# The weak-field assumption in the Kondo conductance law

## 1. The model and the result under examination

A quantum dot holds one electron in a spin-degenerate level. The level is particle-hole symmetric and couples equally to two leads with wide, flat bands. Its charge is frozen and all energies lie far below the band cutoff, so the dot is described by the spin-1/2 Kondo model in its scaling limit.

A field $B$ acts through the Zeeman energy $E_Z=|g|\mu_B B$, with the same $g$ in dot and leads and with no orbital coupling. The spin direction favoured by the field is labelled $\sigma=+1$. We set $k_B=1$, measure $\omega$ as an energy from the equilibrium Fermi level, and put the chemical potentials of the leads at $\pm v/2$, where $v=eV$.

Let $M$ be the dot's contribution to the ground-state spin along the field. The Kondo scale $T_0$ is defined by the initial slope of $M$:

$$\chi=\lim_{E_Z\to0}\frac{M}{E_Z}=\frac{1}{4T_0}.$$

Let $A_\sigma$ be the spectral function of the level and $\Gamma$ its hybridization half-width. For equal couplings the Meir–Wingreen formula gives the current

$$I=\frac{G_0}{e}\int d\omega\,(f_L-f_R)\,\frac12\sum_\sigma\pi\Gamma A_\sigma(\omega),\qquad G_0=\frac{e^2}{\pi\hbar},\tag{1}$$

where $f_L$ and $f_R$ are the Fermi functions of the leads. With $\alpha=\pi/(4T_0)$, the result under examination consists of the spectrum at $B=V=0$,

$$\pi\Gamma A(\omega,T)=1-\alpha^2\left(\tfrac32\omega^2+\tfrac12\pi^2T^2\right),\tag{2}$$

and the differential conductance $G=dI/dV$ to second order,

$$\frac{G}{G_0}=1-\frac{\pi^4}{16}\left(\frac{T}{T_0}\right)^2-\frac{\pi^2}{16}\left(\frac{E_Z}{T_0}\right)^2-\frac{3\pi^2}{32}\left(\frac{eV}{T_0}\right)^2.\tag{3}$$

The assumption to be dropped is $E_Z\ll T_0$. We first locate it in the derivation, then find the next term at $T=V=0$. At each prompt, write down an answer before reading on.

## 2. The terms that need no field

Nozières' Fermi-liquid theory of the strong-coupling fixed point expands the phase shift to first order:

$$\delta_\sigma(\varepsilon)=\frac\pi2+\alpha\varepsilon-\phi\int d\varepsilon'\,\delta n_{-\sigma}(\varepsilon').\tag{4}$$

Here $\varepsilon$ is the band energy without the Zeeman shift, and $\delta n$ is the change of occupation from the zero-field ground state. For now $\alpha$ and $\phi$ are unknown constants. By the Friedel sum rule, the dot contributes $\delta_\sigma/\pi$ electrons of spin $\sigma$, with $\delta_\sigma$ taken at the Fermi level.

> **Predict.** What relation between $\alpha$ and $\phi$ does the frozen charge impose?

Raise the Fermi level of both spins by $\mu$. The phase shift at the new Fermi level changes by $(\alpha-\phi)\mu$. The charge cannot change, so $\phi=\alpha$.

At zero field and to second order, the same theory gives

$$\pi\Gamma A=1-\alpha^2\omega^2-\phi^2P(\omega).$$

The term $\alpha^2\omega^2$ comes from the elastic factor $\sin^2\delta$. The last term contains the phase space for creating a particle-hole pair,

$$P(\omega)=\iint d\varepsilon_1\,d\varepsilon_2\,\big[f_1f_2(1-f_3)+(1-f_1)(1-f_2)f_3\big],$$

where $f_i=f(\varepsilon_i)$ and $\varepsilon_3=\varepsilon_1+\varepsilon_2-\omega$. For an equilibrium Fermi function the integral is $P=(\omega^2+\pi^2T^2)/2$. Setting $\phi=\alpha$ gives the form (2).

> **Predict.** Under bias, $f=(f_L+f_R)/2$. What is added to $P$?

Each of the three occupation factors now carries its own chemical potential $\mu_i=\pm v/2$, with equal weights. This replaces $\omega$ by $\omega-\mu_1-\mu_2+\mu_3$. The shift has zero mean and mean square $3v^2/4$, so $P$ gains $3v^2/8$.

Insert the spectrum in (1). At $V=0$ the weight $-\partial f/\partial\omega$ has second moment $\pi^2T^2/3$, and $G/G_0$ falls by $\alpha^2\pi^2T^2$. At $T=0$,

$$\frac{eI}{G_0}=\int_{-v/2}^{v/2}d\omega\left[1-\alpha^2\left(\tfrac32\omega^2+\tfrac38v^2\right)\right]=v-\tfrac12\alpha^2v^3,$$

so $G/G_0$ falls by $\tfrac32\alpha^2v^2$.

## 3. Where the weak field enters

Take $T=V=0$. The two spin occupations sum to one and differ by $2M$, so the Friedel sum rule gives

$$\delta_\sigma=\frac\pi2+\sigma\theta,\qquad\theta=\pi M.$$

At the Fermi level the inelastic phase space vanishes, and $\pi\Gamma A_\sigma(0)=\sin^2\delta_\sigma$. Equation (1) becomes

$$\frac{G}{G_0}=\cos^2\theta.\tag{5}$$

No expansion in the field was used to obtain (5).

> **Predict.** Use (4) to find $\theta$. Does the interaction term add to the term $\alpha\varepsilon$ or cancel it?

Spin $\sigma$ is filled up to $\varepsilon=\sigma E_Z/2$, while the opposite spin has $\int\delta n_{-\sigma}\,d\varepsilon'=-\sigma E_Z/2$. The two terms add:

$$\theta\simeq\tfrac12(\alpha+\phi)E_Z=\alpha E_Z\equiv u.$$

Comparison with $\theta=\pi\chi E_Z$ fixes $\alpha=\pi/(4T_0)$. Then $\cos^2\theta\simeq1-u^2$ gives the field term of (3). Spin reversal makes $G$ even in $E_Z$, and the left-right symmetry makes it even in $V$. There are therefore no mixed terms at second order, and the three reductions add up to (3).

The weak-field assumption has entered twice: in replacing $\theta$ by its linear part $u$, and in truncating the cosine.

> **Predict.** Is $\cos^2u$ correct through fourth order in the field?

It is correct to that order if $M$ has no cubic term. Write $\theta=u-\kappa u^3+\dots$ and use $\cos^2\theta=1-\theta^2+\theta^4/3-\dots$:

$$\frac{G}{G_0}=1-u^2+\left(\frac13+2\kappa\right)u^4+\dots\tag{6}$$

Both truncations affect the same order. The linear expansion (4) does not contain $\kappa$, so we need the magnetization beyond linear response.

## 4. The magnetization from the Bethe ansatz

We take as a premise the Bethe-ansatz solution of the spin-1/2 Kondo model (Andrei; Wiegmann), at zero temperature and in the scaling limit. The field creates holes in the ground-state distribution of spin rapidities $\lambda$, and each hole carries spin 1/2. With $\lambda$ measured from the edge of the hole region, the impurity part $\rho$ of the hole density obeys

$$\rho(\lambda)-\int_0^\infty R(\lambda-\lambda')\rho(\lambda')\,d\lambda'=\frac{1}{2\cosh\pi(\lambda+b)},\qquad\lambda>0,\tag{7}$$

$$M=\frac12\int_0^\infty\rho\,d\lambda,\qquad\hat R(q)=\frac{1}{1+\mathrm e^{|q|}}.$$

The Fourier convention is $\hat R(q)=\int \mathrm e^{iq\lambda}R(\lambda)\,d\lambda$, and upright $\mathrm e$ is the base of natural logarithms. The field enters through

$$x\equiv\mathrm e^{-\pi b}=E_Z/T_H,$$

where $T_H$ is a field-independent energy that we shall fix from $\chi$.

To check the normalization, let $b\to-\infty$, the strong-field limit. The source then lies far from the edge, and its integral is $1/2$. Since $1-\hat R(0)=1/2$, we get $\int\rho\,d\lambda=1$ and $M=1/2$, a fully polarized spin.

> **Predict.** Expand the source for $x<1$. Which powers of the field can appear in $M$?

The geometric series gives

$$\frac{1}{2\cosh\pi(\lambda+b)}=\sum_{k=0}^\infty(-1)^kx^{2k+1}\mathrm e^{-a_k\lambda},\qquad a_k=(2k+1)\pi.$$

Equation (7) is linear, so $M$ is a series in odd powers of $x$. It suffices to solve (7) for one source $\mathrm e^{-a\lambda}$ and add the results.

The Wiener–Hopf method does this by factorizing the kernel. Define

$$K(p)=\frac{\sqrt{2\pi}\,(s/\mathrm e)^s}{\Gamma_{\rm E}(\tfrac12+s)},\qquad s=\frac{p}{2\pi},$$

where $\Gamma_{\rm E}$ is Euler's gamma function. For $\operatorname{Re}p>0$ the function $K$ is analytic and has no zeros. It tends to 1 at infinity by Stirling's formula, and $K(0)=\sqrt2$. The identity $|\Gamma_{\rm E}(\tfrac12+iy)|^2=\pi/\cosh\pi y$ gives

$$K(iq)K(-iq)=1+\mathrm e^{-|q|}=\frac{1}{1-\hat R(q)}.$$

Set $\rho$ and the source to zero for $\lambda<0$, and call the left side of (7) there $r(\lambda)$. The transformed equation is

$$\frac{\hat\rho(q)}{K(iq)K(-iq)}=\frac{1}{a-iq}+\hat r(q).$$

The functions $\hat\rho$ and $K(-iq)$ are analytic in the upper half-plane, while $\hat r$ and $K(iq)$ are analytic in the lower one.

> **Predict.** After multiplication by $K(iq)$, one pole keeps the right side from being analytic in the lower half-plane. What should be subtracted?

The pole lies at $q=-ia$, where $K(iq)=K(a)$. Subtract $K(a)/(a-iq)$ from both sides:

$$\frac{\hat\rho(q)}{K(-iq)}-\frac{K(a)}{a-iq}=\frac{K(iq)-K(a)}{a-iq}+K(iq)\,\hat r(q).$$

The left side is analytic above the real axis and the right side below it, and both vanish at infinity. By Liouville's theorem both are zero. At $q=0$ this gives $\int\rho\,d\lambda=\sqrt2\,K(a)/a$. Adding the exponentials,

$$M=\frac{1}{\sqrt2}\sum_{k=0}^\infty(-1)^k\frac{K(a_k)}{a_k}\,x^{2k+1}.\tag{8}$$

## 5. The first correction

Since $K(\pi)=\sqrt{\pi/\mathrm e}$, the first term of (8) gives $\theta=x\sqrt{\pi/(2\mathrm e)}$. This must equal $u$, which fixes

$$T_H=\sqrt{\frac{8}{\pi\mathrm e}}\;T_0.$$

Eliminate $x$ in favour of $u$, using $\Gamma_{\rm E}(k+1)=k!$:

$$\theta=\sum_{k=0}^\infty\frac{(-1)^k(2k+1)^{k-1/2}}{k!\,\pi^k}\,u^{2k+1}=u-\frac{\sqrt3}{\pi}u^3+\frac{5\sqrt5}{2\pi^2}u^5-\dots\tag{9}$$

> **Predict.** Read off $\kappa$. Do the two corrections in (6) reinforce each other, and which is larger?

We find $\kappa=\sqrt3/\pi$, which is positive, so they reinforce each other. At $T=V=0$,

$$\boxed{\frac{G}{G_0}=1-u^2+c_4u^4+O(u^6),\qquad c_4=\frac13+\frac{2\sqrt3}{\pi},\qquad u=\frac{\pi|g|\mu_BB}{4T_0}.}\tag{10}$$

Numerically $c_4$ is 1.436. The bending of the magnetization curve supplies the larger part, 77% of it, which $\cos^2u$ would miss. In the variables of (3), the added term is

$$\left(\frac{\pi^4}{768}+\frac{\sqrt3\,\pi^3}{128}\right)\left(\frac{E_Z}{T_0}\right)^4.$$

It contains no new parameter. Its size relative to the quadratic term is $c_4u^2$.

> **Predict.** Does the series (9) converge at every field?

Let $t_k$ be the magnitude of its $k$th term. Then

$$\frac{t_{k+1}}{t_k}=\left(1+\frac{2}{2k+1}\right)^{k+1/2}\frac{2k+1}{k+1}\,\frac{u^2}{\pi}.$$

The first factor approaches $\mathrm e$ from below and the second approaches 2 from below. The ratio is therefore smaller than $2\mathrm e u^2/\pi=x^2$ and tends to that value. The series converges for $x<1$ and diverges for $x>1$. The boundary lies at $E_Z/T_0$ equal to 0.968.

For $0<x<1$ the terms alternate and decrease, so $0<\theta<u$. It follows that $\sin^2\theta<u^2$: throughout this range the quadratic law overestimates the conductance drop $1-G/G_0$.

## 6. Size for an InAs nanowire dot

Describe the dot by the model of Section 1, with the given values $|g|$ = 8 and $B$ = 0.1 T. Take an assumed Kondo scale $T_0$ of 2 K, so that the numbers below belong to this model. The Zeeman energy is 0.0463 meV, equivalent to 0.537 K. This gives $u$ = 0.211 and $x$ = 0.278, inside the range of convergence.

> **Predict.** Estimate $c_4u^2$. Is the correction nearer to a thousandth or to a tenth of the quadratic term?

It is nearer to a tenth: $c_4u^2$ is 6.39%. The quadratic law gives a drop of 0.0445. The quartic term returns 0.00285 of this, leaving 0.0417. Summing (9) through $k=20$ and inserting the sum in (5) gives 0.0419. The error left after the quartic term is less than a tenth of the error of the quadratic law.

The field $B$ is varied in the figure, which shows $G/G_0$ at $T=V=0$ for $|g|$ = 8 and $T_0$ = 2 K, within the range of convergence. The summed result lies above the quadratic law, and $\cos^2u$, which ignores the bending of the magnetization curve, closes only the smaller part of the gap. The curve with the quartic term overshoots at the higher fields, but follows the summed result closely up to the given 0.1 T.

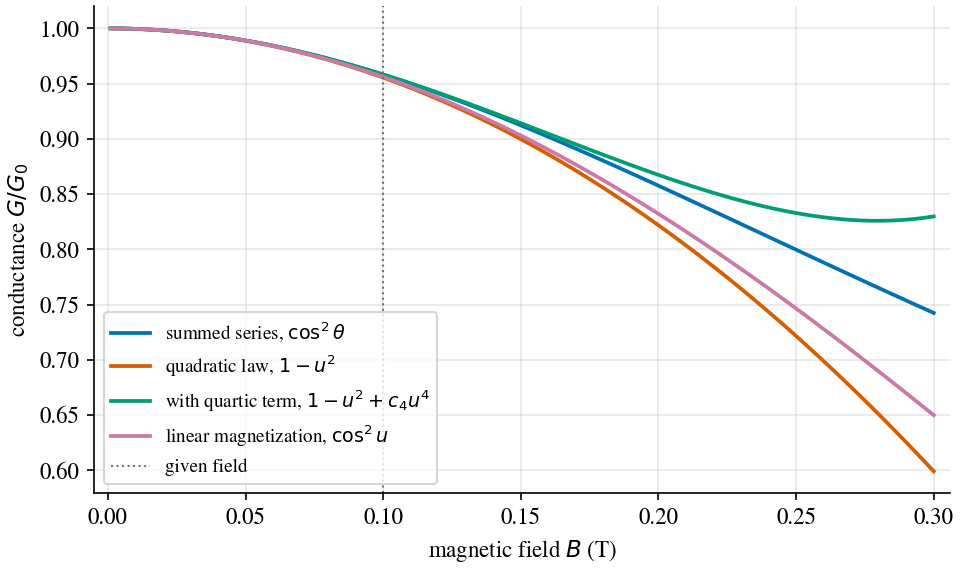

The table repeats the calculation at the same field for two further assumed scales, 1 K and 4 K.

| $T_0$ (K) | $x$ | Quadratic drop $u^2$ | Drop with quartic term | Drop from summed series | $c_4u^2$ (%) |
|---|---|---|---|---|---|
| 1 | 0.555 | 0.178 | 0.133 | 0.142 | 25.6 |
| 2 | 0.278 | 0.0445 | 0.0417 | 0.0419 | 6.39 |
| 4 | 0.139 | 0.0111 | 0.0110 | 0.0110 | 1.60 |

Each doubling of $T_0$ divides the relative correction by four. In all three rows the summed result lies between the quadratic and quartic values. At this field the series converges for $T_0$ above 0.555 K.

> **Predict.** Suppose $T_0$ is extracted from the conductance at this one field by means of (3). Does it come out too high or too low?

The true drop is smaller than the quadratic law predicts, so the extracted scale is too high. Equating $(\pi E_Z/4T_0^{\rm fit})^2$ with $\sin^2\theta$ gives

$$\frac{T_0^{\rm fit}}{T_0}=\frac{u}{\sin\theta}=1+\frac{c_4}{2}u^2+O(u^4).$$

For the assumed 2 K, the summed series gives an extracted scale of 2.06 K, too high by 3.1%. To keep the quartic term below a fraction $\eta$ of the quadratic one, the field must satisfy

$$B<\frac{4T_0}{\pi|g|\mu_B}\sqrt{\frac{\eta}{c_4}}.$$

For $\eta$ = 1% and the same $T_0$, this limit is 0.0395 T, below the applied 0.1 T.